# What pressure does a particle exert on a hard wall if its wave function vanishes there?

## Question

For an infinite well of width $L$ I can differentiate $E_n=\hbar^2\pi^2n^2/2mL^2$ and get a force $2E_n/L$ on the wall. But the wave function is zero at the wall and the potential jumps to infinity there, so I don't see which property of the state does the pushing.

Is there a local formula for the pressure on the wall of a box of another shape, including one with corners? How does it lead to $PV=2E/D$ in $D$ dimensions, and what happens to degenerate levels? I would like to end up with the degeneracy pressure and bulk modulus of the electrons in a metal line on a chip.

## Answer

The slope of the wave function does the pushing. A normalised stationary state $\psi$ of a nondegenerate level exerts at each point of a hard wall the pressure

$$p=\frac{\hbar^2}{2m}\left|\frac{\partial\psi}{\partial\nu}\right|^2 ,$$

where $\partial/\partial\nu$ is the derivative along the outward normal. For a convex box, the $P$ in $PV=2E/D$ is a weighted average of this $p$ over the wall. Both statements follow from the first-order change of a level when the wall is moved.

### Premises and conventions

**Premise 1: the box.** A nonrelativistic particle of mass $m$ moves in a bounded, connected region $\Omega$ of $D$ dimensions and volume $V$. The potential is zero inside and the wall is hard, so

$$-C\nabla^2\psi=E\psi\ \text{ in }\Omega,\qquad \psi=0\ \text{ on }\partial\Omega,\qquad C\equiv\frac{\hbar^2}{2m}. \tag{1}$$

The real and imaginary parts of a solution solve (1) separately, so we take the eigenfunctions real, with $\int_\Omega\psi^2\,d^Dr=1$.

**Premise 2: the wall.** Either the boundary is smooth, or $\Omega$ is convex with a piecewise smooth boundary, as a triangle or a cube is. In both cases the elliptic regularity theorem gives $\psi$ square-integrable second derivatives. The divergence theorem then applies to expressions quadratic in $\psi$ and $\nabla\psi$, with no separate terms from edges or corners.

**Premise 3: the displacement.** The box is deformed by the map $\mathbf r\mapsto\mathbf r+t\,\mathbf v(\mathbf r)$, where $\mathbf v$ is a smooth vector field and $t$ is a small dimensionless parameter. With $\boldsymbol\nu$ the outward unit normal, the wall moves outward, to first order, by $\delta s=t\,\mathbf v\cdot\boldsymbol\nu$.

**Premise 4: force means work.** The wall moves slowly and the particle stays on one energy level, so the work it does on the wall is $-\delta E$. The local pressure $p$ is defined by $\delta E=-\oint p\,\delta s\,dS$ to first order in $t$.

A dot denotes $d/dt$ at $t=0$, and repeated Cartesian indices are summed. In two dimensions $V$ is an area and $dS$ a line element. In one dimension $V$ is the length, the surface integral is a sum over the two end points, and $p$ is a force.

Multiply (1) by any function $w$ that vanishes on the wall and has a square-integrable gradient, and integrate by parts:

$$C\int_\Omega\nabla w\cdot\nabla\psi\,d^Dr=E\int_\Omega w\,\psi\,d^Dr . \tag{2}$$

This is the weak form of the eigenvalue problem. The choice $w=\psi$ gives $C\int_\Omega|\nabla\psi|^2\,d^Dr=E$.

### Step 1: put the deformation into the operator

The eigenfunctions of the deformed and undeformed boxes are defined on different regions. To compare them, write $\mathbf x=\mathbf r+t\mathbf v(\mathbf r)$ for a point of the deformed box and use $\mathbf r$ as the coordinate. An eigenfunction $\psi_t$ of the deformed box becomes

$$u_t(\mathbf r)=\psi_t\big(\mathbf r+t\mathbf v(\mathbf r)\big),$$

which is defined on the fixed region $\Omega$ and vanishes on the fixed wall.

The Jacobian matrix is $\partial x_i/\partial r_j=\delta_{ij}+t\,\partial_jv_i$. Its determinant and inverse give

$$d^Dx=\big[1+t\,\nabla\cdot\mathbf v+O(t^2)\big]\,d^Dr,\qquad \frac{\partial}{\partial x_i}=\partial_i-t\,(\partial_iv_j)\,\partial_j+O(t^2).$$

Equation (2) for the deformed box therefore reads

$$K_t(w,u_t)=E(t)\,G_t(w,u_t), \tag{3}$$

where $K_t$ is the kinetic integral and $G_t$ the overlap integral, both expressed in the coordinates $\mathbf r$. At $t=0$ they are the two integrals of (2), with the factor $C$ included in $K_0$. Collecting the terms linear in $t$,

$$\dot K(w,u)=C\int_\Omega\Big[(\nabla w\cdot\nabla u)\,\nabla\cdot\mathbf v-(\partial_iw\,\partial_ju+\partial_jw\,\partial_iu)\,\partial_iv_j\Big]d^Dr,$$

$$\dot G(w,u)=\int_\Omega w\,u\;\nabla\cdot\mathbf v\;d^Dr .$$

### Step 2: differentiate the eigenvalue

For small $t$ the forms $K_t$ and $G_t$ are symmetric, positive and analytic in $t$, they act on a space of functions that does not depend on $t$, and the spectrum is discrete. Under these conditions the Rellich–Kato theorem arranges the eigenvalues and eigenfunctions in branches analytic in $t$. Differentiate (3) along one branch, with $u_0=\psi$:

$$\dot K(w,\psi)+K_0(w,\dot u)=\dot E\,G_0(w,\psi)+E\,\dot G(w,\psi)+E\,G_0(w,\dot u).$$

Now let $w$ be an eigenfunction of the undeformed box with the same energy $E$. The function $\dot u$ vanishes on the wall, so it may serve as the test function in (2) for the eigenfunction $w$. This gives $K_0(w,\dot u)=E\,G_0(w,\dot u)$, and the unknown $\dot u$ drops out:

$$\dot E\,G_0(w,\psi)=Q(w,\psi),\qquad Q\equiv\dot K-E\,\dot G . \tag{4}$$

For a nondegenerate level take $w=\psi$, so that $\dot E=Q(\psi,\psi)$. Inserting the expressions of Step 1, with $\nabla\cdot\mathbf v=\delta_{ij}\,\partial_iv_j$,

$$Q(\psi,\psi)=-\int_\Omega T_{ij}\,\partial_iv_j\,d^Dr, \tag{5}$$

where

$$T_{ij}=2C\,\partial_i\psi\,\partial_j\psi-\delta_{ij}\big(C|\nabla\psi|^2-E\psi^2\big). \tag{6}$$

### Step 3: move the integral to the wall

The tensor $T_{ij}$ has zero divergence. Differentiating (6),

$$\partial_iT_{ij}=2C\,\nabla^2\psi\,\partial_j\psi+2C\,\partial_i\psi\,\partial_i\partial_j\psi-2C\,\partial_i\psi\,\partial_j\partial_i\psi+2E\psi\,\partial_j\psi .$$

The middle two terms cancel. The remaining two are $2(C\nabla^2\psi+E\psi)\,\partial_j\psi$, which is zero by (1). Hence $T_{ij}\,\partial_iv_j=\partial_i(T_{ij}v_j)$, and the divergence theorem turns (5) into $-\oint\nu_iT_{ij}v_j\,dS$.

Since $\psi$ is zero all along the wall, its tangential derivatives vanish there and $\nabla\psi=\boldsymbol\nu\,\partial_\nu\psi$. On the wall, therefore,

$$\nu_iT_{ij}=2C(\partial_\nu\psi)^2\nu_j-C(\partial_\nu\psi)^2\nu_j=C(\partial_\nu\psi)^2\nu_j ,$$

and

$$Q(\psi,\psi)=-C\oint(\partial_\nu\psi)^2\,\mathbf v\cdot\boldsymbol\nu\,dS . \tag{7}$$

Multiplying by $t$ gives **Hadamard's variation formula** for a nondegenerate level, to first order in the displacement:

$$\boxed{\;\delta E=-\frac{\hbar^2}{2m}\oint\left|\frac{\partial\psi}{\partial\nu}\right|^2\delta s\;dS\;} \tag{8}$$

Comparison with Premise 4 identifies the local pressure as $p=C(\partial_\nu\psi)^2$. It is nonnegative, so a displacement that is nowhere inward cannot raise the level at first order. The values of $\mathbf v$ inside the box and its tangential part on the wall have dropped out.

### Step 4: degenerate levels

Let $\psi_1,\dots,\psi_g$ be a real orthonormal basis of a level of degeneracy $g$. Each analytic branch starts from some combination $\psi=\sum_bc_b\psi_b$. Taking $w=\psi_a$ in (4) gives

$$\sum_bQ(\psi_a,\psi_b)\,c_b=\dot E\,c_a .$$

The derivation of (7) holds for any real solution of (1) with energy $E$, whether normalised or not. Apply it to $\psi_a+\psi_b$ and to $\psi_a-\psi_b$, subtract, and divide by 4. Since $Q$ is symmetric and bilinear, the result is

$$Q(\psi_a,\psi_b)=-C\oint\partial_\nu\psi_a\;\partial_\nu\psi_b\;\mathbf v\cdot\boldsymbol\nu\,dS . \tag{9}$$

The slopes $\dot E$ of the $g$ branches are the eigenvalues of this matrix. Their sum is its trace, so the total shift of a completely filled level is the sum of (8) over any orthonormal basis of that level. We write $p=C(\partial_\nu\psi)^2$ for any normalised state of the level; it gives the shift through (8) when the state is an eigenvector of (9) for the displacement considered.

### Step 5: the interval and the rectangular box

On $0<x<L$ the states are $\psi_n=\sqrt{2/L}\,\sin(n\pi x/L)$, with $E_n=Cn^2\pi^2/L^2$ and $n=1,2,\dots$. The squared slope at either end is $2n^2\pi^2/L^3$, so the force on either wall is

$$F=C\,\frac{2n^2\pi^2}{L^3}=\frac{2E_n}{L}. \tag{10}$$

This equals $-dE_n/dL$, the force in your question, now obtained from the wave function at the wall.

In a three-dimensional box with edges $L_x,L_y,L_z$, the states are

$$\psi=\sqrt{8/V}\,\sin k_xx\,\sin k_yy\,\sin k_zz,\qquad E=Ck^2,$$

with $k_x=\pi n_x/L_x$, likewise for $y$ and $z$, and $k^2=k_x^2+k_y^2+k_z^2$. On the face $x=L_x$ the pressure and its average over the face are

$$p=\frac{8Ck_x^2}{V}\,\sin^2k_yy\,\sin^2k_zz,\qquad \bar p_x=\frac{2Ck_x^2}{V}. \tag{11}$$

The force on that face is $\bar p_xL_yL_z=2Ck_x^2/L_x=-\partial E/\partial L_x$. The pressure thus varies over a face, and its average can differ from face to face.

For an example of (9), take a cube of edge $L$ and the threefold level with $(n_x,n_y,n_z)=(2,1,1)$, $(1,2,1)$, $(1,1,2)$. Move the face $x=L$ outward by $\delta L$. The three normal derivatives are orthogonal on that face, so the matrix is diagonal, and the shifts are $-2C\pi^2\delta L/L^3$ times 4, 1 and 1. Inserting the equal superposition of the first two states into (8) would give the factor $5/2$, which is the shift of none of the branches. This is why (8) carries the condition of nondegeneracy.

### Step 6: translation, dilation and Rellich's identity

Equating (5) and (7) gives, for every eigenfunction and every smooth $\mathbf v$,

$$\oint p\;\mathbf v\cdot\boldsymbol\nu\,dS=\int_\Omega T_{ij}\,\partial_iv_j\,d^Dr .$$

For a **translation**, $\mathbf v$ is a constant vector and the right side is zero. The net force on the box vanishes:

$$\oint p\,\boldsymbol\nu\,dS=0 . \tag{12}$$

For a **dilation**, $\mathbf v=\mathbf r$ and $\partial_iv_j=\delta_{ij}$, so the right side is the integral of the trace

$$T_{ii}=(2-D)\,C|\nabla\psi|^2+DE\psi^2 .$$

By (2) and the normalisation, this integral is $(2-D)E+DE=2E$. The result is **Rellich's identity**:

$$\boxed{\;\frac{\hbar^2}{2m}\oint\left|\frac{\partial\psi}{\partial\nu}\right|^2\mathbf r\cdot\boldsymbol\nu\;dS=2E\;} \tag{13}$$

By (12), the left side does not depend on the choice of origin.

Identity (13) holds for every normalised state of a degenerate level. The quadratic form of the matrix (9) then has the value $-2E$ on every unit vector, so the matrix is $-2E$ times the unit matrix: a dilation splits no level.

Scaling confirms the factor and the sign. If $\psi(\mathbf r)$ solves (1) in $\Omega$, then $\lambda^{-D/2}\psi(\mathbf r/\lambda)$ is a normalised solution in the box enlarged by the factor $\lambda$, with energy $E/\lambda^2$. Setting $\lambda=1+t$ gives $\dot E=-2E$.

### Step 7: the pressure–volume relation

Define $P=-dE/dV$ for a change of size at fixed shape. Under the dilation, the divergence theorem gives

$$\dot V=\oint\mathbf r\cdot\boldsymbol\nu\,dS=\int_\Omega\nabla\cdot\mathbf r\,d^Dr=DV .$$

Dividing (13) by this,

$$P=\frac{\oint p\;\mathbf r\cdot\boldsymbol\nu\,dS}{\oint\mathbf r\cdot\boldsymbol\nu\,dS},\qquad \boxed{\;PV=\frac{2E}{D}\;} \tag{14}$$

For a convex box with the origin inside, $\mathbf r\cdot\boldsymbol\nu$ is the distance from the origin to the tangent plane and is positive, so $P$ is the average of the local pressure with this weight. Equation (14) itself holds for every level, degenerate or not, of every box allowed by Premises 1 and 2. For $D=1$ it is (10).

The condition of fixed shape matters. Moving a single face of the rectangular box gives $-dE/dV=\bar p_x$ from (11), which differs from $\frac23\,E/V$ unless $k_x^2=k^2/3$.

### Step 8: polygonal boxes

On a flat side $f$ of a convex polygon, both the normal $\boldsymbol\nu_f$ and $h_f=\mathbf r\cdot\boldsymbol\nu_f$ are constant. Let $\ell_f$ be the length of the side and $F_f$ the integral of $p$ along it. Equations (12) and (13) become

$$\sum_fF_f\,\boldsymbol\nu_f=0,\qquad\sum_fF_f\,h_f=2E .$$

The divergence theorem, applied to a constant vector and to $\mathbf r$, gives

$$\sum_f\ell_f\,\boldsymbol\nu_f=0,\qquad\frac12\sum_f\ell_f\,h_f=V .$$

For a triangle these equations fix the forces. Its three normals span the plane, so any two linear relations among them are proportional, and $F_f=\kappa\,\ell_f$ with one constant $\kappa$. The relations containing $h_f$ then give $\kappa=E/V$. **In every stationary state of every triangular box, each side feels the same mean pressure $E/V$.**

The right isosceles triangle $0<y<x<L$ provides an explicit case. The function

$$\psi=\frac2L\left(\sin\frac{\pi x}{L}\,\sin\frac{2\pi y}{L}-\sin\frac{2\pi x}{L}\,\sin\frac{\pi y}{L}\right)$$

vanishes on all three sides, is normalised on the triangle, and has $E=5C\pi^2/L^2$. With $V=L^2/2$, the predicted mean pressure is $10C\pi^2/L^4$. Differentiation gives the local pressures, in units of $C\pi^2/L^4$:

| Side | Position variable | Pressure |
|---|---|---|
| $y=0$ | $\theta=\pi x/L$ | $4(2\sin\theta-\sin2\theta)^2$ |
| $x=L$ | $\theta=\pi y/L$ | $4(2\sin\theta+\sin2\theta)^2$ |
| $y=x$ | $\theta=\pi x/L$ | $32\sin^6\theta$ |

Over $0<\theta<\pi$, each squared bracket averages to $5/2$ and $\sin^6\theta$ averages to $5/16$. All three sides have the mean value 10, as predicted.

The local pressure $p$ of this state is plotted along each of the three sides, in units of $C\pi^2/L^4$, together with the common mean $E/V$. It vanishes at every corner and peaks at 27 on the two legs, whose profiles are mirror images, and at 32 in the middle of the hypotenuse $y=x$. The hypotenuse has the higher but narrower peak, and the area under all three curves is the same.

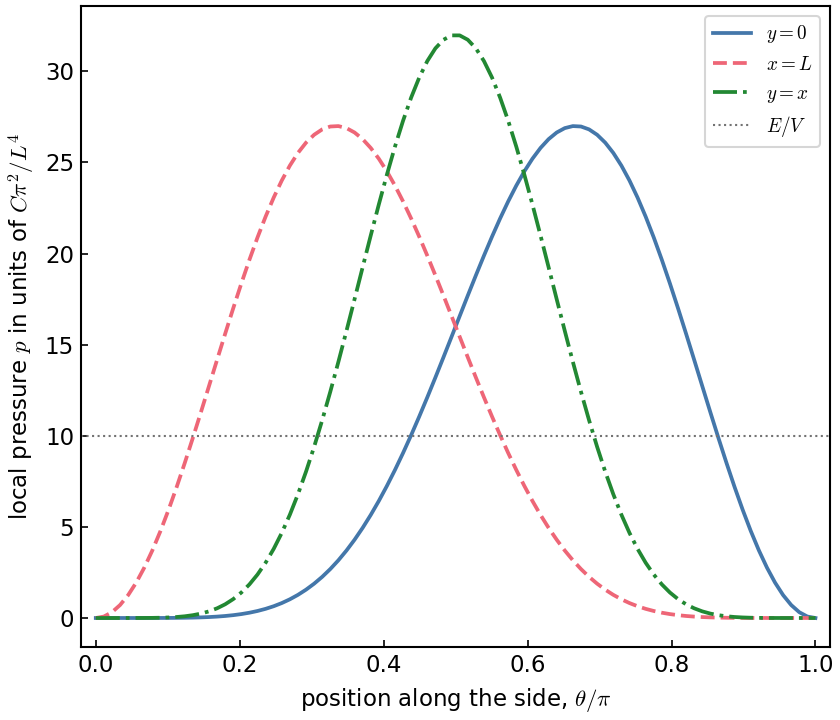

### Step 9: many electrons

**Premise 5: the gas.** The box holds a fixed, even number $N$ of noninteracting electrons at zero temperature.

By the Pauli principle, a ground state has two electrons of opposite spin in each of the lowest $N/2$ orbitals. With the orbital energies $E_j$ listed in increasing order and repeated according to degeneracy, the total energy is

$$U=2\sum_{j=1}^{N/2}E_j .$$

A dilation multiplies every $E_j$ by $\lambda^{-2}$ and preserves their order, so the same orbitals stay occupied and $U\propto V^{-2/D}$. The degeneracy pressure and the bulk modulus $B$, both at fixed shape, follow by differentiation:

$$P=-\frac{dU}{dV}=\frac{2U}{DV},\qquad B=-V\frac{dP}{dV}=\left(1+\frac2D\right)P . \tag{15}$$

These relations hold at finite $N$. In three dimensions they read $P=\frac23\,U/V$ and $B=5P/3$.

It remains to find $U$, which we do for a cube of edge $L$. An orbital is a triple of positive integers at a distance $\rho=(n_x^2+n_y^2+n_z^2)^{1/2}$ from the origin, and its energy is $C\pi^2\rho^2/L^2$. Let $\mathcal N(\rho)$ count the triples within the distance $\rho$.

Attach to each counted triple the unit cube that has this triple as its outermost corner. These cubes do not overlap, and they lie inside the octant of radius $\rho$. For $\rho>\sqrt3$ they also cover the octant of radius $\rho-\sqrt3$, because rounding a point's coordinates up to integers moves it by at most $\sqrt3$. Comparing volumes,

$$\frac\pi6\,(\rho-\sqrt3)^3\le\mathcal N(\rho)\le\frac\pi6\,\rho^3 .$$

The distance $\rho_j$ of the $j$-th orbital therefore satisfies

$$\sigma_j\le\rho_j\le\sigma_j+\sqrt3,\qquad\sigma_j\equiv(6j/\pi)^{1/3}.$$

For an increasing function $f$, the sum of $f(j)$ from $j=1$ to $N/2$ is at least $\int_0^{N/2}f\,dj$, and it exceeds this integral by at most $f(N/2)-f(0)$. Use the lower estimate for $f=\sigma_j^2$ and the upper one for $f=(\sigma_j+\sqrt3)^2$. With $\sigma_F\equiv\sigma_{N/2}$, so that $N=\pi\sigma_F^3/3$, the integrals needed are

$$\int_0^{N/2}\sigma_j^2\,dj=\frac35\,\frac N2\,\sigma_F^2,\qquad\int_0^{N/2}\sigma_j\,dj=\frac34\,\frac N2\,\sigma_F .$$

Introduce the density $n_e=N/V$, the Fermi wave number $k_F=\pi\sigma_F/L=(3\pi^2n_e)^{1/3}$ and the Fermi energy $E_F=Ck_F^2$. The two estimates become

$$U_0\le U\le(1+\eta)\,U_0,\qquad U_0=\frac35NE_F, \tag{16}$$

$$\eta=\frac{5\sqrt3}{2\sigma_F}+\frac{5}{\sigma_F^2}+\frac{10}{\pi\sigma_F^3}\left(1+\frac{2\sqrt3}{\sigma_F}\right).$$

As the cube grows at fixed density, $\eta\to0$, and (15) gives the bulk values

$$\boxed{\;P_0=\frac25\,n_eE_F,\qquad B_0=\frac23\,n_eE_F\;} \tag{17}$$

At finite $N$, both $P$ and $B$ are proportional to $U$, so each lies between its bulk value and $1+\eta$ times that value.

Adding up the wall pressures of the individual orbitals gives the same $P_0$. In the bulk limit the sum over orbitals becomes $V/(2\pi)^3$ times an integral over the sphere $k<k_F$. With (11) and a factor 2 for spin,

$$2\cdot\frac{V}{(2\pi)^3}\int_{k<k_F}\frac{2Ck_x^2}{V}\,d^3k=\frac{C}{2\pi^3}\cdot\frac{4\pi k_F^5}{15}=\frac{2Ck_F^5}{15\pi^2}=\frac25\,n_eE_F .$$

The degeneracy pressure is thus $\hbar^2/2m$ times the squared slope at the wall, summed over the electrons and averaged over the face.

### Numerical illustration: a grain of a model metal line

Model a grain of a wiring metal as a hard-walled cube that obeys Premises 1 to 5. Take an assumed edge $L$ of 100 nm, an assumed electron density $n_e$ of 6.0 × 10²⁸ m⁻³, and the free-electron mass for $m$. The energy of this model is the kinetic energy of the confined electrons, and the numbers below belong to the model.

| Quantity | Formula | Value |
|---|---|---|
| Number of electrons | $N=n_eL^3$ | 6.0 × 10⁷ |
| Fermi wave number | $k_F=(3\pi^2n_e)^{1/3}$ | 12.1 nm⁻¹ |
| Fermi energy | $E_F=\hbar^2k_F^2/2m$ | 5.59 eV |
| Bulk energy per electron | $3E_F/5$ | 3.35 eV |
| Bulk degeneracy pressure | $P_0=2n_eE_F/5$ | 21.5 GPa |
| Bulk modulus | $B_0=2n_eE_F/3$ | 35.8 GPa |
| Finite-size bound | $\eta$ | 1.1 % |

With the origin at the centre of the cube, the weight $\mathbf r\cdot\boldsymbol\nu$ in (14) equals $L/2$ on every face. Hence $P$ is the plain area average of the wall pressure, and $PL^2$ is the mean force per face. By (16), this force lies between 2.15 × 10⁻⁴ N and 2.17 × 10⁻⁴ N. The degeneracy pressure of the model grain lies between 21.5 and 21.7 GPa, and its bulk modulus between 35.8 and 36.2 GPa.